\section{The stress theorem in Kohn--Sham theory}

Consider nonrelativistic, spin-unpolarised electrons at zero temperature, with clamped point nuclei of charge $Z_I$ at positions $\mathbf R_I$. Formulas are in Hartree atomic units; $a,b,c$ are Cartesian indices, summed when repeated. The system is either finite, with orbitals that decay at infinity, or a neutral crystal with a primitive cell of volume $\Omega$. For a crystal, energies are per cell, integrals run over the cell, and the orbitals are Bloch functions, orthonormal in the cell at each wave vector. For a finite system, $\Omega$ is a reference volume that deforms with the system. The Kohn--Sham energy is
\begin{equation}
E=T_s+E_C+E_{xc},\qquad
T_s=\frac12\sum_i w_i\int|\nabla\phi_i|^2\,d^3r,\qquad
E_{xc}=\int f(n,\mathbf g)\,d^3r ,
\label{eq:energy}
\end{equation}
with $n=\sum_i w_i|\phi_i|^2$ and $\mathbf g=\nabla n$. The weights $w_i$ contain the occupations and the Brillouin-zone weights and are held fixed, as in an insulator. $E_C$ is the classical Coulomb energy of electrons and nuclei together. The energy density $f$ of the generalised gradient approximation (GGA) is a smooth function of $n$ and $|\mathbf g|^2$. We take $n$ and $\mathbf g$ to be bounded, so that the integrations by parts below leave no surface terms. The ground-state orbitals obey
\begin{equation}
H\phi_i=\Big(-\tfrac12\nabla^2+v_C+v_{xc}\Big)\phi_i=e_i\phi_i,\qquad
v_{xc}=\frac{\partial f}{\partial n}-\partial_c\frac{\partial f}{\partial g_c},
\label{eq:ks}
\end{equation}
where $v_C=\delta E_C/\delta n$.

\subsection*{Problem 1. Straining a Kohn--Sham state}

A homogeneous strain $\varepsilon$ moves each point, nuclei included, to $\tilde{\mathbf r}=\Lambda\mathbf r$, with $\Lambda=1+\varepsilon$ and $J=\det\Lambda$. The stress, positive in tension, is defined from the ground-state energy by
\begin{equation}
\Omega\,\sigma_{ab}=\left.\frac{dE}{d\varepsilon_{ab}}\right|_{\varepsilon=0}.
\label{eq:def}
\end{equation}
Assume that the ground-state orbitals are differentiable in $\varepsilon$. Show that the derivative may be evaluated with the stretched orbitals
\begin{equation}
\tilde\phi_i(\tilde{\mathbf r})=J^{-1/2}\phi_i(\Lambda^{-1}\tilde{\mathbf r}),
\label{eq:map}
\end{equation}
without solving the Kohn--Sham equations again.

\paragraph{Solution.}
Since $d^3\tilde r=J\,d^3r$, the map \eqref{eq:map} preserves overlaps. It also carries the Bloch phase belonging to a lattice vector $\mathbf t$ over to the lattice vector $\Lambda\mathbf t$. Being invertible, it represents the ground-state orbitals of the strained system as the images of some orthonormal set $\phi_i(\varepsilon)$ in the unstrained system.

The energy then depends on $\varepsilon$ explicitly, through $\Lambda$, and implicitly, through $\phi_i(\varepsilon)$. By Eq.~\eqref{eq:ks} the implicit first-order change is
\begin{equation}
2\sum_i w_i\,\mathrm{Re}\,\langle\delta\phi_i|H|\phi_i\rangle
=\sum_i w_i e_i\,\delta\langle\phi_i|\phi_i\rangle=0 ,
\end{equation}
because the norms are fixed. The explicit derivative at fixed $\phi_i$, written $\partial/\partial\varepsilon_{ab}$ and taken at $\varepsilon=0$, is therefore the whole derivative.

If the nuclei move to $\Lambda\mathbf R_I+\mathbf u_I(\varepsilon)$ with $\mathbf u_I(0)=0$, the derivative gains the term $-\sum_I\mathbf F_I\cdot\partial\mathbf u_I/\partial\varepsilon_{ab}$, where $\mathbf F_I$ is the force on nucleus $I$. When the forces vanish, internal relaxation does not change the stress.

\subsection*{Problem 2. The kinetic part}

Find $\partial T_s/\partial\varepsilon_{ab}$ and its trace.

\paragraph{Solution.}
To first order in the strain,
\begin{equation}
J=1+\varepsilon_{cc},\qquad
\tilde\partial_b=(\Lambda^{-1})_{ab}\,\partial_a=\partial_b-\varepsilon_{ab}\,\partial_a .
\label{eq:first}
\end{equation}
In $T_s$ the factor $J^{-1}$ from the two orbitals cancels the factor $J$ of the volume element. What remains is the change of the gradients, which alters $\frac12|\nabla\phi_i|^2$ by $-\varepsilon_{ab}\,\mathrm{Re}\,(\partial_a\phi_i^*\,\partial_b\phi_i)$. With $p_a=-i\partial_a$,
\begin{equation}
\frac{\partial T_s}{\partial\varepsilon_{ab}}
=-\sum_i w_i\,\mathrm{Re}\!\int\partial_a\phi_i^*\,\partial_b\phi_i\,d^3r
=-\sum_i w_i\langle\phi_i|p_ap_b|\phi_i\rangle .
\label{eq:kin}
\end{equation}
The expectation value is real and symmetric in $a,b$, since $p_a$ and $p_b$ are commuting Hermitian operators. The trace is $-2T_s$.

\subsection*{Problem 3. The Coulomb part}

Find $\partial E_C/\partial\varepsilon_{ab}$ (a) for a finite system and (b) for a crystal with no macroscopic electric field. Show that its trace is $-E_C$ in both cases.

\paragraph{Solution.}
(a) The stretched density is $\tilde n(\tilde{\mathbf r})=n(\mathbf r)/J$, so each charge element $n\,d^3r$ is unchanged. The strain acts on the separations $\mathbf s$, with $|\Lambda\mathbf s|^2=s^2+2\varepsilon_{ab}s_as_b$ to first order. Hence
\begin{equation}
\frac{\partial}{\partial\varepsilon_{ab}}\frac1{|\Lambda\mathbf s|}=-K_{ab}(\mathbf s),\qquad
K_{ab}(\mathbf s)=\frac{s_as_b}{s^3}.
\end{equation}
Applied to the Hartree, electron--nucleus and nucleus--nucleus energies in turn, this gives
\begin{equation}
\begin{split}
\frac{\partial E_C}{\partial\varepsilon_{ab}}
={}&-\frac12\iint n(\mathbf r)\,n(\mathbf r')\,K_{ab}(\mathbf r-\mathbf r')\,d^3r\,d^3r'\\
&+\sum_I Z_I\int n(\mathbf r)\,K_{ab}(\mathbf r-\mathbf R_I)\,d^3r
-\frac12\sum_{I\ne J}Z_IZ_J\,K_{ab}(\mathbf R_I-\mathbf R_J).
\end{split}
\label{eq:coulfin}
\end{equation}
Since $K_{aa}=1/s$, the trace is $-E_C$.

(b) Replace $1/s$ by $\mathrm{erf}(s/2\ell)/s$, whose Fourier transform is $4\pi e^{-\ell^2G^2}/G^2$ and whose value at $s=0$ is $1/(\sqrt\pi\,\ell)$. The omitted interaction has a range of order $\ell$ and the volume integral $4\pi\ell^2$. For bounded $n$ and distinct nuclei, its contributions to the energy and to the strain derivative vanish as $\ell\to0$. For each reciprocal lattice vector $\mathbf G$ define
\begin{equation}
S_{\mathbf G}=\sum_I Z_Ie^{-i\mathbf G\cdot\mathbf R_I}-\int n\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r .
\end{equation}
Neutrality and the absence of a macroscopic field remove the term $\mathbf G=0$. Subtracting the self-energies of the nuclei, we have
\begin{equation}
E_C=\lim_{\ell\to0}\Bigg[\frac{2\pi}{\Omega}\sum_{\mathbf G\ne0}|S_{\mathbf G}|^2\,\frac{e^{-\ell^2G^2}}{G^2}
-\sum_I\frac{Z_I^2}{2\sqrt\pi\,\ell}\Bigg].
\label{eq:ewald}
\end{equation}
Under strain $\mathbf G$ transforms like the gradient in Eq.~\eqref{eq:first}, so $\mathbf G\cdot\mathbf r$ and $S_{\mathbf G}$ are unchanged, as are the self-energies. With $\partial G^2/\partial\varepsilon_{ab}=-2G_aG_b$ and $\partial\Omega/\partial\varepsilon_{ab}=\Omega\,\delta_{ab}$,
\begin{equation}
\frac{\partial E_C}{\partial\varepsilon_{ab}}
=\lim_{\ell\to0}\frac{2\pi}{\Omega}\sum_{\mathbf G\ne0}|S_{\mathbf G}|^2\,\frac{e^{-\ell^2G^2}}{G^2}
\left[2(1+\ell^2G^2)\frac{G_aG_b}{G^2}-\delta_{ab}\right].
\label{eq:coulper}
\end{equation}
A dilation $\Lambda=\lambda\,1$ turns the bracket of Eq.~\eqref{eq:ewald} into $1/\lambda$ times the same bracket at $\ell/\lambda$. In the limit, $E_C$ becomes $E_C/\lambda$. The trace is the derivative with respect to $\lambda$ at $\lambda=1$, which is again $-E_C$.

\subsection*{Problem 4. The exchange--correlation part}

Find $\partial E_{xc}/\partial\varepsilon_{ab}$ for the GGA and express it through $v_{xc}$.

\paragraph{Solution.}
The stretched density has the gradient $\tilde g_b=J^{-1}(\Lambda^{-1})_{ab}\,g_a$, and
\begin{equation}
E_{xc}(\varepsilon)=J\int f\big(n/J,\tilde{\mathbf g}\big)\,d^3r .
\end{equation}
To first order the arguments of $f$ change by $\delta n=-\varepsilon_{cc}n$ and $\delta g_b=-\varepsilon_{cc}g_b-\varepsilon_{ab}g_a$. Including the change of the prefactor $J$,
\begin{equation}
\frac{\partial E_{xc}}{\partial\varepsilon_{ab}}
=\delta_{ab}\int\Big(f-n\frac{\partial f}{\partial n}-g_c\frac{\partial f}{\partial g_c}\Big)d^3r
-\int g_a\frac{\partial f}{\partial g_b}\,d^3r .
\label{eq:xcraw}
\end{equation}
An integration by parts with $v_{xc}$ from Eq.~\eqref{eq:ks} gives $\int nv_{xc}\,d^3r=\int(n\,\partial f/\partial n+g_c\,\partial f/\partial g_c)\,d^3r$. Therefore
\begin{equation}
\frac{\partial E_{xc}}{\partial\varepsilon_{ab}}
=\delta_{ab}\Big(E_{xc}-\int nv_{xc}\,d^3r\Big)-\int\partial_an\,\frac{\partial f}{\partial(\partial_bn)}\,d^3r .
\label{eq:xc}
\end{equation}
Because $f$ depends on $\mathbf g$ through $|\mathbf g|^2$, the vector $\partial f/\partial\mathbf g$ is parallel to $\mathbf g$, and the last term is symmetric in $a,b$. In the local density approximation that term is absent, and the exchange--correlation stress is isotropic whatever the shape of the density.

\subsection*{Problem 5. The stress theorem and the pressure}

Assemble the stress tensor. Obtain the pressure $P=-dE/d\Omega$ for a uniform dilation, and bring it into the form of a virial theorem. Take $f=f_x+f_c$, with an exchange part of the form $f_x=n^{4/3}h(|\mathbf g|/n^{4/3})$.

\paragraph{Solution.}
By Problem 1 the three explicit derivatives add up to the Nielsen--Martin stress theorem in Kohn--Sham form,
\begin{equation}
\begin{split}
\Omega\,\sigma_{ab}={}&-\sum_i w_i\langle\phi_i|p_ap_b|\phi_i\rangle
+\frac{\partial E_C}{\partial\varepsilon_{ab}}\\
&+\delta_{ab}\Big(E_{xc}-\int nv_{xc}\,d^3r\Big)
-\int\partial_an\,\frac{\partial f}{\partial(\partial_bn)}\,d^3r ,
\end{split}
\label{eq:theorem}
\end{equation}
with the Coulomb term given by Eq.~\eqref{eq:coulfin} or Eq.~\eqref{eq:coulper}. It holds for self-consistent orbitals with fixed weights, and its right side is evaluated in the one state whose stress is sought. Each term is symmetric, so an infinitesimal rotation, for which $\varepsilon$ is antisymmetric, costs no energy.

For $\varepsilon_{ab}=\eta\,\delta_{ab}$ with small $\eta$ we have $d\Omega=3\eta\Omega$ and $dE=\eta\Omega\,\sigma_{aa}$. Hence $P=-\frac13\,\mathrm{tr}\,\sigma$. The traces from Problems 2 and 3 and the trace of Eq.~\eqref{eq:xcraw} give
\begin{equation}
3P\Omega=2T_s+E_C+W_{xc},\qquad
W_{xc}=\int\Big(3n\frac{\partial f}{\partial n}+4g_c\frac{\partial f}{\partial g_c}-3f\Big)d^3r .
\label{eq:trace}
\end{equation}
The exchange part obeys $f_x(\gamma^3n,\gamma^4\mathbf g)=\gamma^4f_x(n,\mathbf g)$. Differentiation at $\gamma=1$ gives $3n\,\partial f_x/\partial n+4g_c\,\partial f_x/\partial g_c=4f_x$, so exchange contributes just its own energy to $W_{xc}$. The difference $T_c=W_{xc}-E_{xc}$ therefore comes from correlation.

Define the kinetic energy as $T=T_s+T_c$ and the potential energy as $U=E-T=E_C+E_{xc}-T_c$. Equation~\eqref{eq:trace} becomes the virial theorem $3P\Omega=2T+U$. Together with $E=T+U$ it yields
\begin{equation}
T=3P\Omega-E,\qquad U=2E-3P\Omega .
\label{eq:virial}
\end{equation}

\subsection*{Problem 6. A local stress field}

For a crystal, construct a symmetric field $\tau_{ab}(\mathbf r)$ that has zero divergence away from the nuclei and whose cell integral reproduces Eq.~\eqref{eq:theorem}. Decide whether these two conditions determine it.

\paragraph{Solution.}
Let $\boldsymbol{\mathcal E}=\nabla v_C$ be the electric field, and set $\tau=\tau^s+\tau^C+\tau^{xc}$ with
\begin{equation}
\begin{aligned}
\tau^s_{ab}&=-\sum_i w_i\,\mathrm{Re}\,(\partial_a\phi_i^*\,\partial_b\phi_i)+\tfrac14\,\partial_a\partial_bn ,\\
\tau^C_{ab}&=\frac1{4\pi}\Big(\mathcal E_a\mathcal E_b-\tfrac12\delta_{ab}\,\mathcal E^2\Big),\\
\tau^{xc}_{ab}&=\delta_{ab}\,(f-nv_{xc})-g_a\frac{\partial f}{\partial g_b}.
\end{aligned}
\end{equation}
The cell integrals of $\tau^s$ and $\tau^{xc}$ are Eqs.~\eqref{eq:kin} and \eqref{eq:xc}, since $\partial_a\partial_bn$ integrates to zero. The field has the Fourier coefficients $-4\pi i\,\mathbf GS_{\mathbf G}/(\Omega G^2)$. By Parseval's theorem, the integral of the Maxwell tensor $\tau^C$ consists of the terms of Eq.~\eqref{eq:coulper} at $\ell=0$. For point nuclei we define this integral by the limit in that equation, which excludes their self-energies.

For the divergence, write $\tau^s_{ab}=\frac12\sum_iw_i\,\mathrm{Re}\,(\phi_i^*\partial_a\partial_b\phi_i-\partial_a\phi_i^*\partial_b\phi_i)$ and use Eq.~\eqref{eq:ks}:
\begin{equation}
\partial_b\tau^s_{ab}=\frac12\sum_iw_i\,\mathrm{Re}\,\big(\phi_i^*\,\partial_a\nabla^2\phi_i-\partial_a\phi_i^*\,\nabla^2\phi_i\big)
=n\,\partial_a(v_C+v_{xc}).
\end{equation}
Away from the nuclei $\nabla\cdot\boldsymbol{\mathcal E}=-4\pi n$ and the field has no curl, so $\partial_b\tau^C_{ab}=-n\,\partial_av_C$. In the divergence of $\tau^{xc}$, the chain rule for $\partial_af$ and the definition of $v_{xc}$ cancel every term except $-n\,\partial_av_{xc}$. The three divergences add to zero, which is the local balance of forces.

The conditions do not determine $\tau$. Any symmetric divergence-free tensor with zero cell average can be added, for example
\begin{equation}
\Delta\tau_{ab}=\beta\,\big(\partial_a\partial_bn-\delta_{ab}\nabla^2n\big)
\end{equation}
with an arbitrary constant $\beta$. Its divergence is $\beta(\partial_a\nabla^2n-\partial_a\nabla^2n)=0$, and its integral vanishes by periodicity. It shifts the local pressure $-\frac13\tau_{aa}$ by $\frac23\beta\nabla^2n$. The local pressure thus depends on a convention, while the average stress $\sigma_{ab}$ does not.

\subsection*{Problem 7. Coulomb stress of the rock-salt lattice}

Place point charges $+q$ on a face-centred cubic lattice of cube edge $L$, and charges $-q$ on the same lattice shifted by $(L/2,0,0)$. Write the energy per ion pair as $E_M=-2Mq^2/L$, which defines the Madelung constant $M$. Find the stress, and compute $M$ once from the energy and once from the stress.

\paragraph{Solution.}
Here $\Omega=L^3/4$ and $\mathbf G=(2\pi/L)(m_1,m_2,m_3)$, with integers that are all even or all odd. The structure factor $S_{\mathbf G}=q[1-(-1)^{m_1}]$ is $2q$ for odd triples and zero for even ones. Put $\theta=\ell/L$, $m^2=m_1^2+m_2^2+m_3^2$ and $y=4\pi^2\theta^2m^2$. Equation~\eqref{eq:ewald} gives
\begin{equation}
M=\lim_{\theta\to0}\Bigg[\frac1{2\sqrt\pi\,\theta}-\frac4\pi\sum_{\rm odd}\frac{e^{-y}}{m^2}\Bigg].
\label{eq:Men}
\end{equation}
In Eq.~\eqref{eq:coulper}, cubic symmetry allows $G_aG_b/G^2$ to be replaced by $\delta_{ab}/3$, and the bracket becomes $(2y-1)\,\delta_{ab}/3$. The stress is isotropic:
\begin{equation}
\Omega\,\sigma^M_{ab}=\delta_{ab}\,\frac{8q^2}{3\pi L}\lim_{\theta\to0}\sum_{\rm odd}\frac{(2y-1)\,e^{-y}}{m^2}.
\end{equation}
By Problem 3 the trace of this expression is $-E_M=2Mq^2/L$, so
\begin{equation}
M=\frac4\pi\lim_{\theta\to0}\sum_{\rm odd}\frac{(2y-1)\,e^{-y}}{m^2}.
\label{eq:Mst}
\end{equation}
With $\theta=0.06$ and all odd indices from $-11$ to $11$, Eq.~\eqref{eq:Men} gives $M=1.7476$ and Eq.~\eqref{eq:Mst} gives $M=1.7476$. The pressure of the point charges is
\begin{equation}
P_M=\frac{E_M}{3\Omega}=-\frac{8Mq^2}{3L^4}.
\label{eq:PM}
\end{equation}
It is negative, so the point-charge lattice is under tension, and it varies as $\Omega^{-4/3}$.

\subsection*{Problem 8. MgO under hydrostatic pressure}

Rock-salt MgO has the compiled elastic constants $C_{11}=306$~GPa and $C_{12}=95$~GPa (listed by Råsander 2015, temperature not stated). Take them as the zero-pressure constants of a model crystal with clamped nuclei and a ground state of cubic symmetry. Let its bulk modulus $B=-\Omega\,dP/d\Omega$ follow $B=B_0+B'P$, with an assumed slope $B'=4$ and an assumed zero-pressure cube edge $L_0=4.2$~\AA.

Find the changes of $E$, $T$ and $U$ per formula unit at 10, 50 and 100~GPa. For assumed ionic charges $\pm q$ with $q=2$, divide the pressure into the point-ion part and the remainder.

\paragraph{Solution.}
Each nucleus lies at a centre of inversion, so the forces vanish and Eq.~\eqref{eq:theorem} needs no correction for internal relaxation. Its kinetic, Coulomb and exchange--correlation parts are each invariant under the cubic group and hence multiples of $\delta_{ab}$. Thus $\sigma_{ab}=-P\delta_{ab}$, and the theorem reduces to its trace, Eq.~\eqref{eq:virial}.

At zero pressure a small strain $\eta\,\delta_{ab}$ produces the stress $(C_{11}+2C_{12})\,\eta\,\delta_{ab}$ and the relative volume change $3\eta$. Therefore
\begin{equation}
B_0=\tfrac13\,(C_{11}+2C_{12})=165\ \text{GPa}.
\end{equation}
The cell holds one formula unit and has the volume $\Omega_0=L_0^3/4=18.5$~\AA$^3$. Integrating $d\Omega/\Omega=-dP/(B_0+B'P)$, and then $dE=-P\,d\Omega$, gives
\begin{equation}
x=\frac{\Omega}{\Omega_0}=\Big(1+\frac{B'P}{B_0}\Big)^{-1/B'},\qquad
\Delta E=\frac{B_0\Omega_0}{B'}\left[\frac{x^{1-B'}-1}{B'-1}+x-1\right].
\end{equation}
Here $\Delta$ denotes the change from $P=0$. Subtracting Eq.~\eqref{eq:virial} at $P=0$ from the same equation at $P$ leaves
\begin{equation}
\Delta T=3P\Omega-\Delta E,\qquad \Delta U=2\,\Delta E-3P\Omega .
\label{eq:changes}
\end{equation}
The point-ion pressure follows from Eq.~\eqref{eq:PM} with $L=L_0x^{1/3}$. The results for the model are:

\begin{center}
\begin{tabular}{ccccccc}
\hline
$P$ (GPa) & $\Omega/\Omega_0$ & $\Delta E$ (eV) & $\Delta T$ (eV) & $\Delta U$ (eV) & $P_M$ (GPa) & $P-P_M$ (GPa)\\
\hline
$0$ & $1$ & $0$ & $0$ & $0$ & $-138$ & $138$\\
$10$ & $0.947$ & $0.03$ & $3.26$ & $-3.23$ & $-149$ & $159$\\
$50$ & $0.820$ & $0.43$ & $13.79$ & $-13.35$ & $-180$ & $230$\\
$100$ & $0.735$ & $1.15$ & $24.36$ & $-23.21$ & $-208$ & $308$\\
\hline
\end{tabular}
\end{center}

The remainder $P-P_M$ is the pressure from the kinetic term, the exchange--correlation term and the part of the Coulomb term that the point ions leave out. At zero load it cancels the point-ion tension. Under load it carries both the applied pressure and a tension that grows as $x^{-4/3}$.

Differentiating Eq.~\eqref{eq:changes} with $d\Omega/dP=-\Omega/B$ gives
\begin{equation}
\frac{dE}{dP}=\frac{P\Omega}{B},\qquad
\frac{dT}{dP}=\Omega\Big(3-\frac{4P}{B}\Big),\qquad
\frac{dU}{dP}=-\Omega\Big(3-\frac{5P}{B}\Big).
\end{equation}
For $P\ge0$ we have $P/B<1/B'$, and the assumed $B'$ exceeds $5/3$, so both brackets are positive. Compression therefore raises the kinetic energy of the model and lowers its potential energy. At $P=0$ the two slopes are $\pm3\Omega_0=\pm0.347$~eV/GPa, independent of the elastic constants, and they cancel in the total energy, which changes at second order in $P$. At 50~GPa the kinetic energy has risen by 13.8~eV per formula unit, which is 32 times the work of compression, 0.435~eV.

Compared with the work of compression $\Delta E$, the changes $\Delta T$ and $\Delta U$ are large and nearly opposite at every pressure up to 100~GPa, as the plot shows for the model with $B_0=165$~GPa, $B'=4$ and $L_0=4.2$~\AA. The two curves start along the tangents $\pm3\Omega_0P$ and flatten as the volume shrinks and $P/B$ grows. Their sum $\Delta E$ reaches only 1.15~eV per formula unit at the highest pressure, where $\Delta T$ is 24.4~eV.

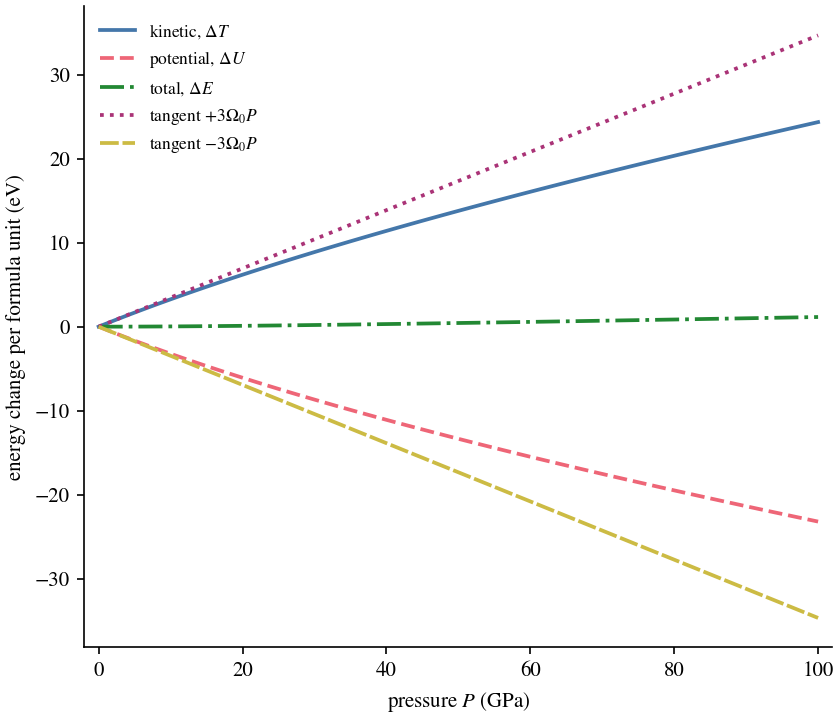

